\section*{The cycle model}

I want to infer, from readings of the net thickness change per cycle, the temperature at which a fluoride ALD process turns from growth to etching and the energies that set it. The system is a thick film of a model fluoride $\mathrm{MF}_q$, exposed in turn to HF and to a metal precursor $\mathrm{ML}_q$ with ligands L, with a purge after each. The net change per cycle, $n$, is positive for growth. Energies are molar, $R$ is the gas constant, and all fluxes and times in the cycle are the same at every temperature $T$.

Let $N$ be the amount of adsorbed HF per area. During the purge after the HF dose, I let residual HF adsorb at a flux $J$ that is independent of $N$ and $T$. The adsorbed HF desorbs with the first-order rate constant $k_d=\nu\exp(-E_d/RT)$, where $\nu$ and $E_d>0$ are constants. Then
\begin{equation}
\frac{dN}{dt}=J-k_dN,\qquad
N(t)=\frac{J}{k_d}+\Big(N(0)-\frac{J}{k_d}\Big)e^{-k_dt}.
\end{equation}
I take the limit of a purge long compared with $1/k_d$, which leaves $N=J/k_d$, and of a precursor pulse short compared with $1/k_d$. The pulse consumes all of this HF by $\mathrm{ML}_q+q\,\mathrm{HF}\to\mathrm{MF}_q+q\,\mathrm{HL}$. With $\Omega$ the molar volume of the fluoride, the deposited thickness is $\Omega N/q$, or
\begin{equation}\label{eq:dep}
g(T)=G\,e^{-E_g/RT},\qquad G=\frac{\Omega J}{q\nu},\qquad E_g=-E_d .
\end{equation}
The apparent activation energy of deposition is negative because a warmer surface keeps less HF for the precursor to react with.

In the same pulse the precursor exchanges ligands with fluorine of the film and forms volatile products. I take the thickness removed to be $r(T)=H\exp(-E_e/RT)$, with constants $H>0$ and $E_e>0$, independent of $N$. The next HF dose restores the fluoride surface without changing the thickness. The model to be inverted is therefore
\begin{equation}\label{eq:model}
n(T)=g-r=G\,e^{-E_g/RT}-H\,e^{-E_e/RT}.
\end{equation}

\section*{The crossover}

With $\Delta E=E_e-E_g>0$ and $\Lambda=\ln(H/G)$, the ratio of etching to deposition is $r/g=\exp(\Lambda-\Delta E/RT)$. Its exponent rises monotonically from $-\infty$ towards $\Lambda$ as $T$ increases. For $H\le G$ the film thus grows at every temperature, and for $H>G$ there is a single zero of $n$, at
\begin{equation}\label{eq:Tx}
T_x=\frac{E_e-E_g}{R\ln(H/G)}=\frac{E_e+E_d}{R\Lambda}.
\end{equation}
The desorption energy and the etching barrier add in the numerator. Differentiating \eqref{eq:model} gives
\begin{equation}\label{eq:slope}
\frac{dn}{dT}=\frac{E_g\,g-E_e\,r}{RT^2},\qquad
\frac{dn}{dT}\Big|_{T_x}=-\frac{g_x\,\Delta E}{RT_x^2}\equiv-\frac{1}{\kappa},
\end{equation}
where $g_x$ is the common value of $g$ and $r$ at $T_x$. For $E_g<0<E_e$ both terms of the slope are negative. Loss of HF and ligand exchange both lower $n$ on heating, so I have to separate them by the shape of the curve.

\section*{The data}

The following readings are made for this exercise and rounded as thickness data are. I give each an independent error of zero mean and standard deviation $\sigma=0.01$~\AA, rounding included. The temperatures count as free of error until I treat a thermometer offset below.

\begin{center}
\begin{tabular}{ccc}
$k$ & $T_k$ (K) & $n_k$ (\AA\ per cycle)\\ \hline
0 & 412.5 & $1.19$\\
1 & 450 & $0.78$\\
2 & 495 & $0.34$\\
3 & 550 & $-0.63$\\ \hline
check & 530 & $-0.16$
\end{tabular}
\end{center}

The four numbered readings serve to find $G$, $E_g$, $H$ and $E_e$. I hold the last one back to test the result.

\section*{Inversion}

The numbered temperatures are equally spaced in $1/T$. I write the step as $1/\Theta$, with $\Theta=4950$~K, and define
\begin{equation}
x=m-\frac{\Theta}{T},\qquad m=\frac{\Theta}{T_0}=12,
\end{equation}
so that $x=k$ at $T_k$. Since $1/T=(m-x)/\Theta$, the model becomes
\begin{equation}\label{eq:powers}
n=A\,u^x-B\,v^x,\qquad u=e^{E_g/R\Theta},\qquad v=e^{E_e/R\Theta},
\end{equation}
where $A=Gu^{-m}$ and $B=Hv^{-m}$ are the deposition and the etching at $T_0$. I impose $u<v$ and leave the sign of $E_g$ to the data.

Both $u$ and $v$ are roots of $z^2-sz+p$, with $s=u+v$ and $p=uv$. The readings therefore obey $n_{k+2}=s\,n_{k+1}-p\,n_k$ for $k=0$ and $1$. These are two linear equations for $s$ and $p$, with the solution
\begin{equation}\label{eq:sp}
s=\frac{n_0n_3-n_1n_2}{D},\qquad
p=\frac{n_1n_3-n_2^2}{D},\qquad D=n_0n_2-n_1^2 .
\end{equation}
Substitution of \eqref{eq:powers} shows that $D=-AB(v-u)^2$, which is nonzero when both processes are present and their energies differ. With $d=v-u=\sqrt{s^2-4p}$, the roots and the first two readings give
\begin{equation}\label{eq:uvAB}
u=\frac{s-d}{2},\quad v=\frac{s+d}{2},\quad
A=\frac{vn_0-n_1}{d},\quad B=\frac{un_0-n_1}{d}.
\end{equation}
The solution is admissible if $s^2>4p$, if $u$, $A$ and $B$ are positive, and if $v>1$, as $E_e>0$ requires. It is then unique, because each step has a single outcome. The original parameters are
\begin{equation}\label{eq:back}
E_g=R\Theta\ln u,\quad E_e=R\Theta\ln v,\quad G=Au^m,\quad H=Bv^m .
\end{equation}

My readings give $D=-0.2038$~\AA$^2$, $s=4.980$ and $p=2.978$. From these I find $u=0.6951$, $v=4.285$, $A=1.203$~\AA\ and $B=0.0131$~\AA, an admissible solution. Equation~\eqref{eq:back} turns it into
\begin{equation}
\begin{aligned}
E_g&=-15.0\ \text{kJ/mol}, & \ln(G/\text{\AA})&=-4.18,\\
E_e&=59.9\ \text{kJ/mol}, & \ln(H/\text{\AA})&=13.13.
\end{aligned}
\end{equation}
Thus $E_g<0<E_e$ and $H>G$, and \eqref{eq:Tx} gives $T_x=520.1$~K, between $T_2$ and $T_3$. At that temperature each cycle deposits and removes $g_x=0.488$~\AA, and $\kappa=61.6$~K/\AA.

The thickness per cycle that is deposited, $g$, and removed, $r$, is plotted against $T$ for the inferred parameters, together with the net change $n=g-r$, which passes through the four numbered readings by construction; the withheld reading is shown separately. At the cold end $n$ follows the slowly falling deposition, while at the warm end the steep rise of the etching bends it downwards. The curves of $g$ and $r$ cross at $T_x=520.1$~K, where growth turns into etching.

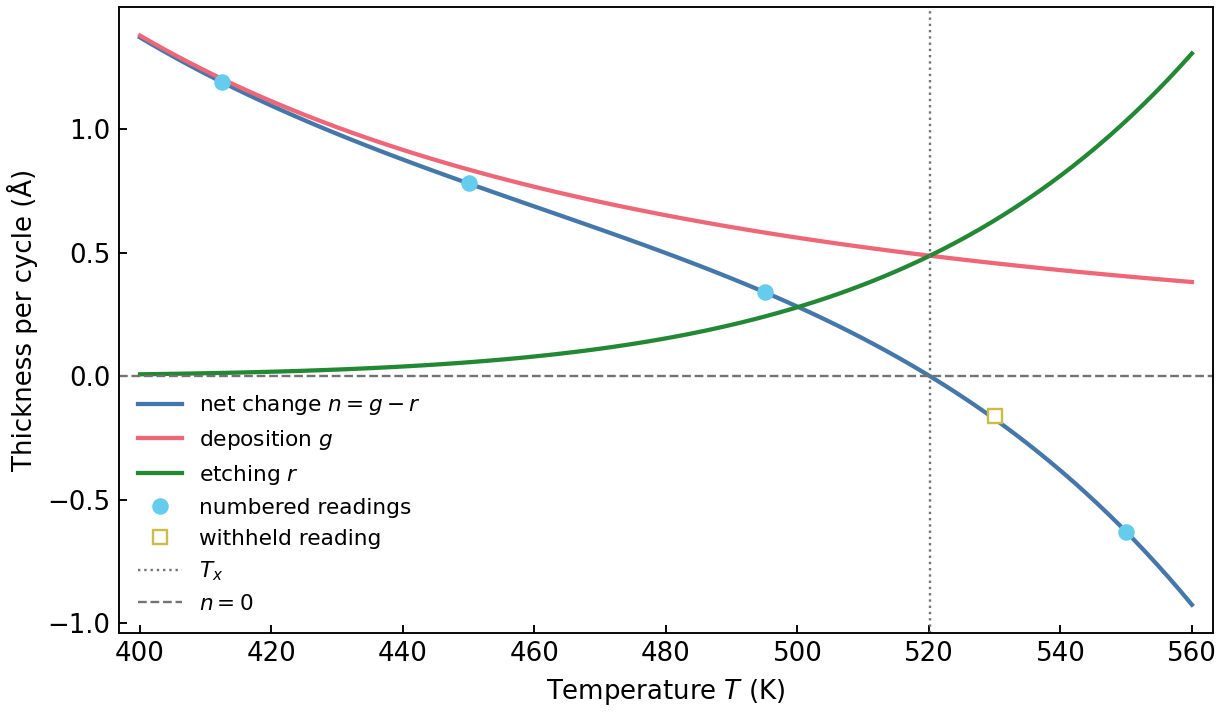

Etching has to be kept even in the analysis of the two coldest readings. Equation~\eqref{eq:powers} gives $n_1/n_0=u-Bd/n_0$, which is less than $u$. An Arrhenius line through these two points therefore overstates the desorption energy: it yields $-R\Theta\ln(n_1/n_0)=17.4$~kJ/mol in place of $E_d=15.0$~kJ/mol.

\section*{How the errors reach the parameters}

I work to first order in the errors $\delta n_k$. Varying \eqref{eq:powers} at $x=k$ gives
\begin{equation}\label{eq:vary}
\delta n_k=u^k\,\delta A+Aku^{k-1}\,\delta u-v^k\,\delta B-Bkv^{k-1}\,\delta v .
\end{equation}
For a polynomial $P(z)=\sum_{k=0}^3c_kz^k$ I define $\langle P\rangle=\sum_kc_k\,\delta n_k$ and $\|P\|=(\sum_kc_k^2)^{1/2}$. Because the errors are independent, $\langle P\rangle$ has the standard deviation $\sigma\|P\|$. The covariance of two such sums is $\sigma^2$ times the scalar product of their coefficient lists. Multiplying \eqref{eq:vary} by $c_k$ and summing, I obtain
\begin{equation}\label{eq:bracket}
\langle P\rangle=P(u)\,\delta A+AP'(u)\,\delta u-P(v)\,\delta B-BP'(v)\,\delta v .
\end{equation}
To isolate one variation I need a cubic for which one of $P(u)$, $P'(u)$, $P(v)$ and $P'(v)$ equals 1 while the other three vanish. In that order, these cubics are $h_u$, $l_u$, $h_v$ and $l_v$:
\begin{equation}
\begin{aligned}
l_u&=\frac{(z-u)(z-v)^2}{d^2}, & h_u&=\frac{(z-v)^2}{d^2}+\frac{2l_u}{d},\\
l_v&=\frac{(z-v)(z-u)^2}{d^2}, & h_v&=1-h_u .
\end{aligned}
\end{equation}
Equation~\eqref{eq:bracket} then gives
\begin{equation}\label{eq:four}
\delta A=\langle h_u\rangle,\quad \delta u=\frac{\langle l_u\rangle}{A},\quad
\delta B=-\langle h_v\rangle,\quad \delta v=-\frac{\langle l_v\rangle}{B},
\end{equation}
and the differentials of \eqref{eq:back} are
\begin{equation}\label{eq:errors}
\begin{aligned}
\delta E_g&=\frac{R\Theta}{Au}\langle l_u\rangle, &
\delta\ln G&=\frac{1}{A}\Big\langle h_u+\frac{m}{u}\,l_u\Big\rangle,\\
\delta E_e&=-\frac{R\Theta}{Bv}\langle l_v\rangle, &
\delta\ln H&=-\frac{1}{B}\Big\langle h_v+\frac{m}{v}\,l_v\Big\rangle .
\end{aligned}
\end{equation}

The standard errors come out as $1.1$~kJ/mol for $E_g$, $5.0$~kJ/mol for $E_e$, $0.32$ for $\ln G$ and $1.07$ for $\ln H$. The inferred $E_g$ lies $13.5$ standard errors below zero, so within the model the data establish its sign. One standard error in $\ln H$ corresponds to a factor of $2.9$ in $H$.

By \eqref{eq:errors}, the ratio of the two energy errors is the product of $Au/Bv=14.8$ and $\|l_v\|/\|l_u\|=0.306$. The first factor is the ratio of deposition to etching at $T_1$. Since $l_u$ and $l_v$ depend on $u$ and $v$ alone, the error of $E_e$ relative to that of $E_g$ is proportional to $A/B$ at fixed $u$ and $v$.

\section*{How the errors reach the crossover}

I first need the error of the inferred curve at an arbitrary fixed $x$. Varying \eqref{eq:powers} and inserting \eqref{eq:four} gives
\begin{equation}\label{eq:W}
\delta n(x)=\langle W_x\rangle,\qquad
W_x=u^xh_u+xu^{x-1}l_u+v^xh_v+xv^{x-1}l_v .
\end{equation}
The amplitudes $A$ and $B$ have cancelled, and with them the factor $1/B$ that enlarges the error of $E_e$. The zero of the perturbed curve satisfies $\delta n+(dn/dT)\,\delta T_x=0$. I write $W$ for $W_x$ at the crossover, $x=m-\Theta/T_x=2.483$, and use \eqref{eq:slope}:
\begin{equation}\label{eq:sT}
\delta T_x=\kappa\langle W\rangle,\qquad
\sigma_{T_x}=\frac{RT_x^2}{g_x\,\Delta E}\,\sigma\,\|W\| .
\end{equation}
Here $\|W\|=1.53$, so $\sigma_{T_x}=0.95$~K. The table lists the first-order shifts caused by raising one reading by $\sigma$. The root sum of squares of each column of shifts is the corresponding standard error.

\begin{center}
\begin{tabular}{cccc}
$k$ & $\delta E_g$ (kJ/mol) & $\delta E_e$ (kJ/mol) & $\delta T_x$ (K)\\ \hline
0 & $-0.49$ & $1.17$ & $0.11$\\
1 & $0.93$ & $-3.65$ & $-0.43$\\
2 & $-0.35$ & $3.22$ & $0.83$\\
3 & $0.04$ & $-0.57$ & $0.12$
\end{tabular}
\end{center}

The reading at $T_1$ contributes most to the errors of both energies, and the reading at $T_2$ most to that of the crossover.

I can reach $\sigma_{T_x}$ a second way, from $\delta T_x/T_x=\delta\Delta E/\Delta E-\delta\Lambda/\Lambda$. Let $a$ and $b$ be the relative standard errors of $\Delta E$ and $\Lambda$, and $\rho$ their correlation coefficient. Then
\begin{equation}
\Big(\frac{\sigma_{T_x}}{T_x}\Big)^2=a^2+b^2-2\rho\,ab .
\end{equation}
From \eqref{eq:errors} I find $a=8.11$\%, $b=7.95$\% and $\rho=0.99994$, which before rounding reproduce \eqref{eq:sT}. Setting $\rho=0$ would give $59$~K. The errors of the numerator and the denominator of \eqref{eq:Tx} nearly cancel, so the four parameter errors without their covariances would misstate the error of $T_x$.

\section*{Checks and shared errors}

To test the linearisation, I displace the four readings by a vector of length $\sigma$ along the coefficients of $W$, in both senses, and repeat the full inversion \eqref{eq:sp}--\eqref{eq:back}. The crossover moves by $0.96$ and $-0.93$~K. The same displacement along the coefficients of $-l_v$ moves $E_e$ by $5.20$ and $-4.91$~kJ/mol. In magnitude, all four shifts lie within 5\% of the first-order standard errors.

At the check temperature of 530~K the inferred curve gives $-0.174$~\AA. The reading exceeds this by $0.014$~\AA. It is independent of the other four, so by \eqref{eq:W} the difference has the standard deviation $\sigma(1+\|W_x\|^2)^{1/2}=0.018$~\AA, with $x$ taken at that temperature. The withheld reading agrees with the model within one standard deviation.

Errors shared by all readings need separate treatment. A wrong thickness scale multiplies every $n_k$ by one factor. This leaves $s$ and $p$ unchanged and multiplies $G$ and $H$ alike, so it changes neither the energies nor $T_x$. A common additive offset $n_{\mathrm{off}}$ gives $\langle W\rangle=W(1)\,n_{\mathrm{off}}$, with $W(1)$ the sum of the coefficients. An offset equal to $\sigma$ therefore raises the inferred crossover by $0.63$~K.

If the true temperatures all exceed the listed ones by $\tau$, the readings change by $\delta n_k=\tau\,(dn/dT)_{T_k}$. With $w_k$ the coefficients of $W$, equations \eqref{eq:slope} and \eqref{eq:sT} give
\begin{equation}
\delta T_x=\kappa\,\tau\sum_{k=0}^3w_k\,\frac{dn}{dT}\Big|_{T_k}=-1.00\,\tau .
\end{equation}
A thermometer offset of $0.94$~K thus shifts the inferred crossover by as much as its standard error from the thickness readings.

Under the premises used, namely steady-state HF adsorption without site blocking, complete consumption of that HF, additive Arrhenius etching and independent reading errors taken to first order, the model film has
\begin{equation}
\begin{aligned}
E_d=-E_g&=(15.0 \pm 1.1)\ \text{kJ/mol},\\
E_e&=(60 \pm 5)\ \text{kJ/mol},\\
T_x&=(520.1 \pm 0.9)\ \text{K}.
\end{aligned}
\end{equation}